\section*{Supply-voltage sensitivity of the upset rate: limits and scaling}

\subsection*{Model and slope}

A storage node of constant capacitance $C$ sits at the supply voltage $V\equiv V_{dd}$. Premises:
\begin{itemize}
\item A particle strike removes a charge $Q$ as a rectangular current pulse of duration $T$.
\item While the node is below $V$, the holding transistor supplies a constant current $I=ku^n$. Here $k$ is a drive coefficient, $u=V-V_t>0$ the overdrive, $V_t>0$ the magnitude of the threshold voltage, and $1\le n\le2$.
\item The cell flips if the node falls to $V/2$.
\item Strikes arrive at a rate $R_0$ and find the node at $V$. Their charge has the probability density $e^{-Q/Q_s}/Q_s$, which defines the collection charge $Q_s$.
\item $C$, $k$, $T$, $V_t$, $n$, $R_0$ and $Q_s$ are independent of $V$ unless stated otherwise.
\end{itemize}

For $Q>IT$ the node voltage $v$ obeys $C\,dv/dt=I-Q/T$ during the pulse. Its lowest value is $v(T)=V-(Q-IT)/C$. Setting this equal to $V/2$ gives the critical charge, and integrating the density above it gives the upset rate:
\begin{equation}
Q_c=\frac{CV}{2}+kTu^n,\qquad R=R_0\,e^{-Q_c/Q_s}.
\label{eq:rate}
\end{equation}
Define the sensitivity $S=-d\ln R/dV$. Differentiation gives
\begin{equation}
\frac{d\ln R}{dV}=-S=-\frac{C/2+nkT(V-V_t)^{n-1}}{Q_s}.
\label{eq:slope}
\end{equation}
Both terms of the numerator are positive: lowering the supply raises the rate.

\subsection*{Dimensional analysis}

The six quantities $V,V_t,C,k,T,Q_s$ involve three dimensions: charge, voltage and time. Three groups remain besides $n$:
\begin{equation}
x=\frac{u}{V_t},\qquad a=\frac{CV_t}{2Q_s},\qquad b=\frac{kTV_t^n}{Q_s}.
\end{equation}
In these variables
\begin{equation}
\ln\frac{R}{R_0}=-a(1+x)-bx^n,\qquad SV_t=a+nbx^{n-1}.
\end{equation}
Drive and pulse time enter through the product $kT$. Multiplying $C$, $kT$ and $Q_s$ by a common factor leaves $S$ and $R/R_0$ unchanged.

With the transconductance $g=dI/dV=nI/u$, the slope separates into a scale and a ratio:
\begin{equation}
S=S_0(1+\rho),\qquad S_0=\frac{C}{2Q_s},\qquad \rho=\frac{2gT}{C}.
\label{eq:rho}
\end{equation}
The ratio $\rho$ compares the restoring-current term with the capacitive term and does not contain $Q_s$.

\subsection*{Pulse time, drive and capacitance}

Write $\rho=T/T_\times=C_\times/C$. The crossover $\rho=1$ lies at
\begin{equation}
T_\times=\frac{C}{2g}\quad\text{or}\quad C_\times=2gT.
\end{equation}
Factoring the larger term out of \eqref{eq:rho} gives each limit with its whole correction:
\begin{equation}
S=\begin{cases}
\dfrac{C}{2Q_s}\left(1+\dfrac{T}{T_\times}\right), & \rho\ll1,\\[2ex]
\dfrac{gT}{Q_s}\left(1+\dfrac{T_\times}{T}\right), & \rho\gg1.
\end{cases}
\end{equation}
Short pulse, weak drive or large capacitance: $S$ approaches $S_0$, whatever the transistor parameters. Long pulse, strong drive or small capacitance: $S$ grows as $kT$, and $C$ drops out at leading order. The local scaling exponents add to one:
\begin{equation}
\frac{\partial\ln S}{\partial\ln T}=\frac{\rho}{1+\rho},\qquad
\frac{\partial\ln S}{\partial\ln C}=\frac{1}{1+\rho}.
\end{equation}

The two terms of $Q_c$ itself are equal at a different pulse time,
\begin{equation}
T_Q=\frac{CV}{2I},\qquad \frac{T_Q}{T_\times}=\frac{nV}{u}>1.
\end{equation}
For $T_\times<T<T_Q$ the capacitance supplies most of the critical charge, while the current supplies most of the slope.

\subsection*{Overdrive}

For $n>1$ the crossover can be expressed as an overdrive:
\begin{equation}
\rho=\left(\frac{u}{u_\times}\right)^{n-1},\qquad
u_\times=\left(\frac{C}{2nkT}\right)^{1/(n-1)}.
\end{equation}
The sensitivity rises with supply, so $\ln R$ is concave in $V$:
\begin{equation}
S'=\frac{dS}{dV}=\frac{(n-1)S_0\,\rho}{u}>0.
\label{eq:curv}
\end{equation}

Small overdrive, $u\ll u_\times$: $S$ tends to $S_0$ with the relative correction $(u/u_\times)^{n-1}$. For $1<n<2$, $S'\propto u^{n-2}$ diverges as $u\to0$, so $S(V)$ reaches its finite limit with a vertical tangent.

Large supply, $V\gg V_t$ and $V\gg u_\times$: write $S=nkT(u^{n-1}+u_\times^{n-1})/Q_s$ and expand $u^{n-1}=V^{n-1}(1-V_t/V)^{n-1}$:
\begin{equation}
S=\frac{nkTV^{n-1}}{Q_s}\left[1+\left(\frac{u_\times}{V}\right)^{n-1}-(n-1)\frac{V_t}{V}+O\!\left(\frac{V_t^2}{V^2}\right)\right].
\end{equation}
For $1<n<2$ the capacitive correction decays more slowly than the threshold correction, and the asymptote is approached from above. At $n=2$ the two combine into $(u_\times-V_t)/V$.

\subsection*{Drive exponent}

The dimension of $k$ depends on $n$. To compare exponents, fix the current $I_0$ at a reference overdrive $u_0$, so that $I=I_0(u/u_0)^n$ and
\begin{equation}
\rho=n\rho_1\left(\frac{u}{u_0}\right)^{n-1},\qquad \rho_1=\frac{2I_0T}{Cu_0}.
\end{equation}
Put $L=\ln(u/u_0)$ and expand at fixed $u$ about the two ends of the range:
\begin{equation}
\rho=\begin{cases}
\rho_1\left[1+\epsilon(1+L)+O(\epsilon^2)\right], & n=1+\epsilon,\\[1ex]
2\rho_1\dfrac{u}{u_0}\left[1-\delta\left(\tfrac12+L\right)+O(\delta^2)\right], & n=2-\delta.
\end{cases}
\end{equation}
At $n=1$ the sensitivity is constant and $R$ is exponential in $V$. At $n=2$ it is linear in $V$ and $R$ is a Gaussian tail.

The limits $u\to0$ and $\epsilon\to0$ do not commute. Taking $u\to0$ first gives $S_0$; taking $\epsilon\to0$ first gives $S_0(1+\rho_1)$. The factor $e^{\epsilon L}$ in $\rho$ places the changeover at $\epsilon L\sim-1$, that is, at $u\sim u_0e^{-1/\epsilon}$.

\subsection*{Collection charge}

Let $\Lambda=Q_c/Q_s$, and let $f=IT/Q_c$ be the current's share of the critical charge. Then
\begin{equation}
VS=m\Lambda,\qquad m=\frac{d\ln Q_c}{d\ln V}=1+f\left(\frac{nV}{u}-1\right).
\end{equation}
Since $0<f<1$, the exponent satisfies $1<m<nV/u$. It does not contain $Q_s$, so $S\propto1/Q_s$ with no crossover. The absolute slope has one:
\begin{equation}
\left|\frac{dR}{dV}\right|=RS=\frac{mR_0}{V}\,\Lambda e^{-\Lambda}.
\end{equation}
\begin{itemize}
\item Large $Q_s$, $\Lambda\ll1$: nearly every strike flips the cell, and $\Lambda e^{-\Lambda}=\Lambda[1-\Lambda+O(\Lambda^2)]$.
\item Small $Q_s$, $\Lambda\gg1$: $S$ diverges as $1/Q_s$, while $R$ and $|dR/dV|$ vanish faster than any power of $Q_s$.
\item Crossover: the derivative $(1-\Lambda)e^{-\Lambda}$ vanishes at $\Lambda=1$. At fixed $R_0$ the absolute slope therefore peaks at $Q_s=Q_c$.
\end{itemize}

Now relax one premise and let $Q_s\propto V^\gamma$, with $R_0$ still fixed. Then $d\ln\Lambda/d\ln V=m-\gamma$, and the sensitivity becomes
\begin{equation}
S_\gamma=\frac{(m-\gamma)\Lambda}{V}=S\left(1-\frac{\gamma}{m}\right).
\end{equation}
The sign reverses at $\gamma=m$. Because $m>1$, a collection charge with $\gamma\le1$ cannot reverse it.

\subsection*{Finite supply step}

Return to fixed $Q_s$ and lower the supply by $\Delta$, with $0<\Delta<u$. From \eqref{eq:rate} and \eqref{eq:curv},
\begin{equation}
\begin{aligned}
\ln\frac{R(V-\Delta)}{R(V)}&=S_0\Delta+\frac{IT}{Q_s}\left[1-\left(1-\frac{\Delta}{u}\right)^n\right]\\
&=S\Delta-\tfrac12S'\Delta^2+O(\Delta^3).
\end{aligned}
\label{eq:step}
\end{equation}
The ratio of the quadratic to the linear term has magnitude
\begin{equation}
\frac{S'\Delta}{2S}=\frac{n-1}{2}\,\frac{\rho}{1+\rho}\,\frac{\Delta}{u}<\frac12,
\end{equation}
so these two terms do not cross within the allowed range. The logarithm in \eqref{eq:step} is the integral of the sensitivity from $V-\Delta$ to $V$. Since $S'\ge0$, the factor $e^{S\Delta}$ is an upper bound on the rate ratio.

\subsection*{Numbers for a model FinFET cell}

Take $V$ = 0.7 V. The assumed parameters are $V_t$ = 0.3 V, $n$ = 1.3, $C$ = 0.2 fF, $T$ = 2 ps, $Q_s$ = 0.03 fC, and $I_0$ = 30 $\mu$A at the operating overdrive $u_0$ = 0.40 V. All results below belong to this model.

The plot below shows $S$ against the overdrive on a logarithmic axis, for the model cell and three other exponents, with $C$, $T$, $Q_s$, $I_0$ and $u_0$ held fixed. For $n>1$ the sensitivity falls toward $S_0$ = 3.33 V$^{-1}$ as $u\to0$, with the model cell passing through $2S_0$ at $u_\times$ = 43.2 mV, while for $n=1$ it stays at $S_0(1+\rho_1)$ = 8.33 V$^{-1}$. The closer $n$ is to 1, the smaller the overdrive needed to approach $S_0$, which is why the limits $u\to0$ and $\epsilon\to0$ do not commute.

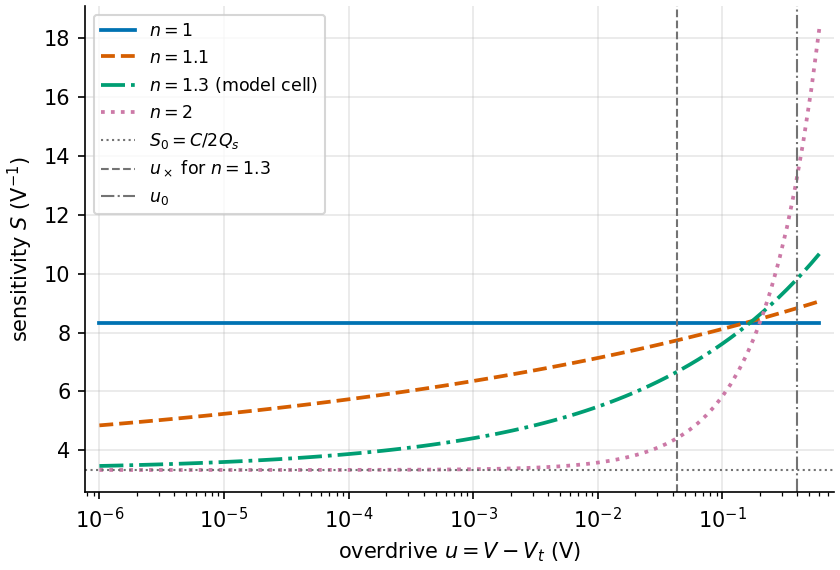

\begin{itemize}
\item Charge: $Q_c$ = 0.130 fC and $\Lambda$ = 4.33, on the small-$Q_s$ side of the crossover.
\item Slope: $S_0$ = 3.33 V$^{-1}$ and $\rho$ = 1.95 give $d\ln R/dV=-$9.83 V$^{-1}$. The local voltage scale is $1/S$ = 102 mV, with $m$ = 1.59 and $VS$ = 6.88.
\item Pulse time: $T_\times$ = 1.03 ps and $T_Q$ = 2.33 ps bracket $T$. The current supplies 46\% of the charge but 66\% of the slope.
\item Other crossovers: $C_\times$ = 0.390 fF and $u_\times$ = 43.2 mV.
\item Exponent: at fixed $I_0$, $S$ runs from 8.33 V$^{-1}$ at $n=1$ to 13.3 V$^{-1}$ at $n=2$.
\item Supply-dependent collection: an assumed $\gamma$ = 0.5, with the same $Q_s$ at the operating point, gives $S_\gamma$ = 6.74 V$^{-1}$.
\end{itemize}

Equations \eqref{eq:rate} and \eqref{eq:slope} at fixed $k$ and $Q_s$ give the following values, with rates relative to the operating point.

\begin{center}
\begin{tabular}{ccccc}
\hline
$V$ (V) & $Q_c$ (fC) & $\rho$ & $S$ (V$^{-1}$) & relative rate\\
\hline
0.4 & 0.0499 & 1.29 & 7.62 & 14.4 \\
0.5 & 0.0744 & 1.58 & 8.61 & 6.39 \\
0.7 & 0.130 & 1.95 & 9.83 & 1 \\
0.9 & 0.192 & 2.20 & 10.7 & 0.128 \\
\hline
\end{tabular}
\end{center}

A drop of $\Delta$ = 100 mV from the operating point multiplies the rate by 2.605. The linear term of \eqref{eq:step} gives the upper bound 2.673, and including the quadratic term gives 2.609.